\section*{Contact resistance of a Ti/Au bilayer from its transition temperatures}

\subsection*{The problem}

A transition-edge sensor is built from a Ti/Au contact stack: a superconducting titanium film S of thickness $d_S$ under a normal gold film N of thickness $d_N$. Two quantities are to be found from the transition temperature $T_c$ of the stack. One is the specific contact resistance $R_b$ of the buried interface, its resistance times its area. The other is the ratio $r=N_N/N_S$ of the densities of states at the Fermi level, each counted per spin and per volume.

The readings below were made up for the exercise and rounded as data are. All samples share one titanium thickness, $d_S=20$ nm. Sample 0 has no gold and gives the transition temperature $T_{c0}$ of the bare film. For the other samples we write $d_i$ and $T_i$ for the gold thickness and the transition temperature.

\begin{center}
\begin{tabular}{ccc}
\hline
Sample & $d_N$ (nm) & $T_c$ (mK) \\
\hline
0 & 0 & 500 \\
1 & 20 & 362 \\
2 & 100 & 283 \\
3 & 50 & 312 \\
\hline
\end{tabular}
\end{center}

Each temperature has a standard error of 1 mK, each thickness has a relative standard error of 1\,\%, and the errors are independent. Samples 0, 1 and 2 serve for the inversion. Sample 3 is held back to test it.

The films are model metals with assumed normal-state conductivities $\sigma_S=5$ S/$\mu$m and $\sigma_N=15$ S/$\mu$m, and an assumed electron diffusion constant $D_N=50$ cm$^2$/s in the gold. These parameters, like $r$, $R_b$ and $T_{c0}$, are taken to be the same in all samples. The inferred values belong to this model and are not properties of real titanium or gold. In each metal $j=S,N$ the Einstein relation $\sigma_j=2e^2N_jD_j$ holds, with $e$ the elementary charge.

\subsection*{The boundary condition}

Let S fill $-d_S<x<0$ and N fill $0<x<d_N$, and let a prime on $g$ or $\theta$ denote $d/dx$. Both metals are diffusive. There is no magnetic field, supercurrent or spin-flip scattering. The pair potential $\Delta$ is real in S and zero in N.

At each Matsubara energy $\omega=\pi k_BT(2n+1)$, with $n=0,1,2,\dots$, the electrons are described by a matrix Green function
\begin{equation}
g=\tau_3\cos\theta+\tau_1\sin\theta ,
\label{eq:g}
\end{equation}
where $\tau_1,\tau_2,\tau_3$ are the Pauli matrices. The pairing angle $\theta(x)$ vanishes in the normal state. It obeys the Usadel equation
\begin{equation}
\frac{\hbar D_j}{2}\,\theta''=\omega\sin\theta-\Delta\cos\theta ,
\label{eq:usadel}
\end{equation}
with $\theta'=0$ at the two outer surfaces.

The matrix current $\sigma gg'$ is conserved at the interface. For a spin-independent interface of area $A$ whose conduction channels have transmission probabilities $\mathcal T_p$, Nazarov's formula gives its value:
\begin{equation}
\sigma_Sg_Sg_S'=\sigma_Ng_Ng_N'
=\frac{e^2}{\pi\hbar A}\sum_p
\frac{2\mathcal T_p\,[g_S,g_N]}{4+\mathcal T_p\left(\{g_S,g_N\}-2\right)} .
\label{eq:nazarov}
\end{equation}
Here $g_S$ and $g_N$ are taken on the two sides of $x=0$, square brackets are the commutator, and braces are the anticommutator. We take an interface of low transparency, with all $\mathcal T_p\ll1$, so that the denominator becomes 4. The Landauer formula $1/R_b=(e^2/\pi\hbar A)\sum_p\mathcal T_p$ then yields the Kupriyanov--Lukichev condition
\begin{equation}
\sigma_Sg_Sg_S'=\sigma_Ng_Ng_N'=\frac{[g_S,g_N]}{2R_b}.
\label{eq:KL}
\end{equation}

Equation~\eqref{eq:g} gives $gg'=i\tau_2\theta'$ and $[g_S,g_N]=2i\tau_2\sin(\theta_N-\theta_S)$. The matrix condition thus becomes a scalar one,
\begin{equation}
J\equiv-\sigma_S\theta_S'=-\sigma_N\theta_N'=\frac{\sin(\theta_S-\theta_N)}{R_b}.
\label{eq:KLtheta}
\end{equation}
For $0<\theta_N<\theta_S\le\pi/2$ the current $J$ is positive: the angle falls toward the gold and drops by a finite step at the interface.

Define the coherence lengths $\xi_j=\sqrt{\hbar D_j/2\pi k_BT_{c0}}$. In these units Eq.~\eqref{eq:KLtheta} contains two parameters:
\begin{equation}
\begin{aligned}
\xi_S\theta_S'&=\gamma\,\xi_N\theta_N', &
\gamma&=\frac{\sigma_N\xi_S}{\sigma_S\xi_N}=\sqrt{\frac{r\sigma_N}{\sigma_S}},\\
\gamma_B\,\xi_N\theta_N'&=\sin(\theta_N-\theta_S), &
\gamma_B&=\frac{R_b\sigma_N}{\xi_N}.
\end{aligned}
\label{eq:gammas}
\end{equation}
The second form of $\gamma$ follows from the Einstein relation. The parameter $\gamma$ sets the ratio of the two slopes, and $\gamma_B$ sets the step that goes with a given slope. With the assumed parameters fixed, finding $r$ and $R_b$ is equivalent to finding $\gamma$ and $\gamma_B$.

\subsection*{From the interface to the transition temperature}

At a continuous transition $\theta$ tends to zero, so we linearize. With $w=\omega/\pi k_BT_{c0}$ and $\tilde\Delta=\Delta/\pi k_BT_{c0}$, Eq.~\eqref{eq:usadel} reads $\xi_j^2\theta''=w\theta-\tilde\Delta$. As a further premise, $\Delta$ is uniform across the titanium and is fixed by the thickness average of $\theta_S$.

Put $z_j=\sqrt w\,d_j/\xi_j$. The solutions that have zero slope at the outer surfaces and carry the current $J$ at $x=0$ are
\begin{equation}
\begin{aligned}
\theta_S(x)&=\frac{\tilde\Delta}{w}-\frac{Jd_S}{\sigma_S}\,
\frac{\cosh[z_S(1+x/d_S)]}{z_S\sinh z_S},\\
\theta_N(x)&=\frac{Jd_N}{\sigma_N}\,
\frac{\cosh[z_N(1-x/d_N)]}{z_N\sinh z_N}.
\end{aligned}
\end{equation}
Their thickness averages are
\begin{equation}
\bar\theta_S=\frac{\tilde\Delta}{w}-\frac{Jd_S}{\sigma_Sz_S^2},\qquad
\bar\theta_N=\frac{Jd_N}{\sigma_Nz_N^2}.
\label{eq:means}
\end{equation}
The linearized boundary condition is $\theta_S(0)-\theta_N(0)=JR_b$. In terms of the averages it becomes $\bar\theta_S-\bar\theta_N=JR$, where
\begin{equation}
R=R_b+\frac{d_S}{\sigma_S}\chi(z_S)+\frac{d_N}{\sigma_N}\chi(z_N),\qquad
\chi(z)=\frac{z\coth z-1}{z^2}.
\label{eq:series}
\end{equation}
A part of each film's own resistance therefore lies in series with the contact. Eliminating $J$ with Eq.~\eqref{eq:means} gives
\begin{equation}
\frac{\bar\theta_S}{\tilde\Delta}=\frac1w-\frac{a}{w(1+a+bw)},\qquad
a=r\,\frac{d_N}{d_S},\qquad b=\frac{R\sigma_Nd_N}{\xi_N^2}.
\end{equation}

We use the weak-coupling gap equation with its cutoff taken to infinity. With $t=T_c/T_{c0}$ and $w=t(2n+1)$ it reads
\begin{equation}
\ln\frac1t=2t\sum_{n=0}^\infty\left(\frac1w-\frac{\bar\theta_S}{\tilde\Delta}\right)
=2t\sum_{n=0}^\infty\frac{a}{w(1+a+bw)}.
\label{eq:gap}
\end{equation}
The last premise is that the films are thin, so that $\chi$ may be replaced by its limit $\chi(0)=1/3$. The effect of this replacement is computed at the end. Now $R$ and $b$ no longer depend on $n$:
\begin{equation}
R=R_b+s_S+s_N,\qquad s_j=\frac{d_j}{3\sigma_j}.
\end{equation}
With $f=a/(1+a)$ and $X=(1+a)/2bt$, partial fractions turn each term of Eq.~\eqref{eq:gap}, including the factor $2t$, into $f[(n+\frac12)^{-1}-(n+\frac12+X)^{-1}]$. The sum is a difference of digamma functions $\psi$, and the forward model is
\begin{equation}
\begin{gathered}
\Phi\equiv\ln\frac{T_c}{T_{c0}}+f\,\Psi(X)=0,\qquad
\Psi(X)=\psi(\tfrac12+X)-\psi(\tfrac12),\\
X=\frac{(1+a)\,\hbar D_N}{4\pi k_BT_c\,\sigma_Nd_NR}.
\end{gathered}
\label{eq:forward}
\end{equation}

\subsection*{Inverting the model}

Both the inversion and the error analysis need the logarithmic derivatives of $\Phi$. Write $\psi_1$ for the derivative of $\psi$ and define three positive numbers,
\begin{equation}
v=fX\psi_1(\tfrac12+X),\qquad
u=f\,[(1-f)\Psi+v],\qquad
y=v\,\frac{R_b}{R}.
\end{equation}
Since $\partial f/\partial\ln a=f(1-f)$ and $\partial\ln X/\partial\ln a=f$, we have
\begin{equation}
\frac{\partial\Phi}{\partial\ln r}=u,\qquad
\frac{\partial\Phi}{\partial\ln R_b}=-y,\qquad
\frac{\partial\Phi}{\partial\ln T_c}=1-v .
\label{eq:derivs}
\end{equation}
The series $\psi_1(\frac12+X)=\sum_n(n+\frac12+X)^{-2}$ is the midpoint rule for the integral of a convex function, so it is smaller than that integral, $1/X$. Hence $1-v>1-f>0$, and each pair $(r,R_b)$ gives one transition temperature. By Eq.~\eqref{eq:derivs}, a larger $r$ lowers $T_c$ and a larger $R_b$ raises it.

Samples $i=1,2$ supply two equations $\Phi_i=0$. Small changes of the unknowns change $\Phi_i$ by
\begin{equation}
u_i\,\delta\ln r-y_i\,\delta\ln R_b=\epsilon_i .
\label{eq:linear}
\end{equation}
For prescribed $\epsilon_1$ and $\epsilon_2$ the solution is
\begin{equation}
\delta\ln r=\frac{y_2\epsilon_1-y_1\epsilon_2}{W},\qquad
\delta\ln R_b=\frac{u_2\epsilon_1-u_1\epsilon_2}{W},\qquad
W=u_1y_2-u_2y_1 .
\label{eq:solve}
\end{equation}
To find $r$ and $R_b$ themselves, take $X_1$, the value of $X$ in sample 1, as the unknown. The equation $\Phi_1=0$ gives $f_1=\ln(T_{c0}/T_1)/\Psi(X_1)$ and hence $r$, and the definition of $X_1$ then gives $R_b$. Inserting both into $\Phi_2=0$ leaves one equation for $X_1$. Its root between $1/2$ and $1$, found numerically, gives
\begin{equation}
r=0.216,\qquad R_b=0.0398\ \Omega\,\mu\mathrm{m}^2 .
\end{equation}
At this solution the two samples have the following coefficients.

\begin{center}
\begin{tabular}{cccccc}
\hline
Sample & $R/R_b$ & $X$ & $u$ & $v$ & $y$ \\
\hline
1 & 1.045 & 0.819 & 0.294 & 0.162 & 0.155 \\
2 & 1.089 & 0.344 & 0.470 & 0.379 & 0.348 \\
\hline
\end{tabular}
\end{center}

The determinant $W=0.0294$ is not zero, so the solution is locally unique. The coherence lengths are $\xi_N=110$ nm and $\xi_S=\xi_N\sqrt{r\sigma_S/\sigma_N}=29.6$ nm.

\subsection*{How the errors carry through}

We work to first order in the errors. When an input changes, the inferred parameters must move so that both $\Phi_i$ stay zero. A thickness enters through $a$ and through the series resistance, and $d_N$ also appears in the denominator of $X$. Differentiating Eq.~\eqref{eq:forward} at fixed conductivities gives Eq.~\eqref{eq:linear} again, now with
\begin{equation}
\begin{aligned}
\epsilon_i={}&\delta\ln T_{c0}-(1-v_i)\,\delta\ln T_i
+\left(u_i+v_i\frac{s_S}{R_i}\right)\delta\ln d_S\\
&-\left(u_i-v_i-v_i\frac{s_{N,i}}{R_i}\right)\delta\ln d_i
-v_i\,\delta\ln D_N .
\end{aligned}
\label{eq:eps}
\end{equation}
Insert one datum $q_k$ at a time into Eq.~\eqref{eq:solve}. This gives the amplification factors $K_{rk}=\partial\ln r/\partial\ln q_k$ and $K_{Rk}=\partial\ln R_b/\partial\ln q_k$. For example, the factor that carries an error in $T_1$ into $R_b$ is $-u_2(1-v_1)/W$. The table lists all of them with the relative standard errors $\eta_k$ of the data.

\begin{center}
\begin{tabular}{cccc}
\hline
Datum & $\eta_k$ (\%) & $K_{rk}$ & $K_{Rk}$ \\
\hline
$T_{c0}$ & 0.20 & $6.55$ & $5.98$ \\
$T_1$ & 0.28 & $-9.91$ & $-13.40$ \\
$T_2$ & 0.35 & $3.28$ & $6.22$ \\
$d_S$ & 1.00 & $1.00$ & $-0.03$ \\
$d_1$ & 1.00 & $-1.54$ & $-2.09$ \\
$d_2$ & 1.00 & $0.38$ & $0.72$ \\
\hline
\end{tabular}
\end{center}

For independent errors, the relative standard errors of the results and their correlation coefficient $\rho$ follow from
\begin{equation}
\eta_r^2=\sum_kK_{rk}^2\eta_k^2,\qquad
\eta_R^2=\sum_kK_{Rk}^2\eta_k^2,\qquad
\rho\,\eta_r\eta_R=\sum_kK_{rk}K_{Rk}\eta_k^2 .
\end{equation}
The values are $\eta_r=3.8\,\%$, $\eta_R=5.0\,\%$ and $\rho=0.95$. In both error budgets the largest term comes from $T_1$, the reading of the sample with the thinnest gold.

By Eq.~\eqref{eq:gammas}, $\gamma\propto\sqrt r$ and $\gamma_B\propto R_b\sqrt{T_{c0}}$. Thus $\gamma$ has half the relative error of $r$, and $\gamma_B$ has the factors of $R_b$ with $1/2$ added to the one for $T_{c0}$. The answer to the problem is
\begin{equation}
\begin{aligned}
r&=0.216\pm0.008, &
R_b&=(0.0398\pm0.0020)\ \Omega\,\mu\mathrm{m}^2,\\
\gamma&=0.806\pm0.015, &
\gamma_B&=5.42\pm0.27.
\end{aligned}
\end{equation}
These errors are conditional on the assumed parameters. The last term of Eq.~\eqref{eq:eps}, for instance, gives $\partial\ln R_b/\partial\ln D_N=1.20$, so an error in the assumed diffusion constant passes into the contact resistance with that factor.

The limit $X\ll1$ shows how the two unknowns become correlated. There $\Psi\to\pi^2X/2$, and Eq.~\eqref{eq:forward} reduces to
\begin{equation}
\ln\frac{T_{c0}}{T_c}=\frac{\pi\hbar D_N}{8k_BT_c\,\sigma_Nd_S}\,\frac{r}{R}.
\end{equation}
If the film resistances are also small against $R_b$, then $u$, $v$ and $y$ coincide and $W$ vanishes. Two samples in this limit determine $r/R_b$ but cannot separate its two factors, so at least one sample must lie outside it. For the present data the relative error of $r/R_b$ is $(\eta_r^2+\eta_R^2-2\rho\eta_r\eta_R)^{1/2}=1.9\,\%$, smaller than that of either parameter.

The ratio $r$ is varied in the figure, and each curve gives the $R_b$ for which Eq.~\eqref{eq:forward} reproduces the reading of one sample, with the thicknesses, $T_{c0}$ and the assumed parameters held fixed. The curves of samples 1 and 2 cross at the solution, where their slopes $u_i/y_i$ on the logarithmic axes are 1.90 and 1.35, and the curve of the held-back sample 3 passes close to that point. Because the crossing is shallow, a small shift of one curve moves it far along the other, so that $r$ and $R_b$ rise or fall together.

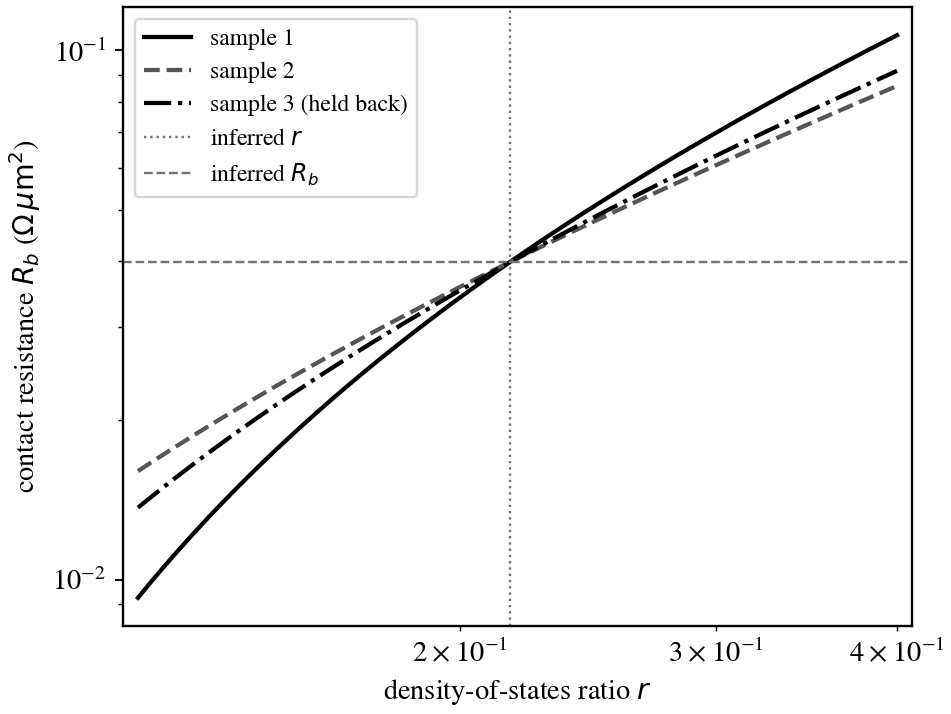

\subsection*{Testing the solution}

For sample 3, Eq.~\eqref{eq:forward} with the inferred parameters predicts $T_c=312.2$ mK. The reading held back is 312 mK, and the difference is smaller than the standard error of that reading.

To test the thin-film replacement, evaluate the first 100 terms on the right of Eq.~\eqref{eq:gap} at the inferred parameters twice: once with the full $\chi(z)$ of Eq.~\eqref{eq:series}, and once with $\chi=1/3$. In both sums we add the terms $n=0,1,2$ directly and replace each later term by the integral of the summand from $n-\frac12$ to $n+\frac12$. The first sum minus the second is a correction $\delta\Phi_i$. Putting $\epsilon_i=-\delta\Phi_i$ into Eq.~\eqref{eq:solve} shifts $r$ by $0.58\,\%$ and $R_b$ by $1.4\,\%$. Each shift is smaller than the corresponding standard error.

The premise of low transparency cannot be tested with these data. Because $\{g_S,g_N\}=2\cos(\theta_S-\theta_N)$, the denominator in Eq.~\eqref{eq:nazarov} differs from 4 at second order in the angles. The linearized problem that fixes $T_c$ therefore contains the transmission probabilities through their sum alone, and that sum is what the inferred $R_b$ measures.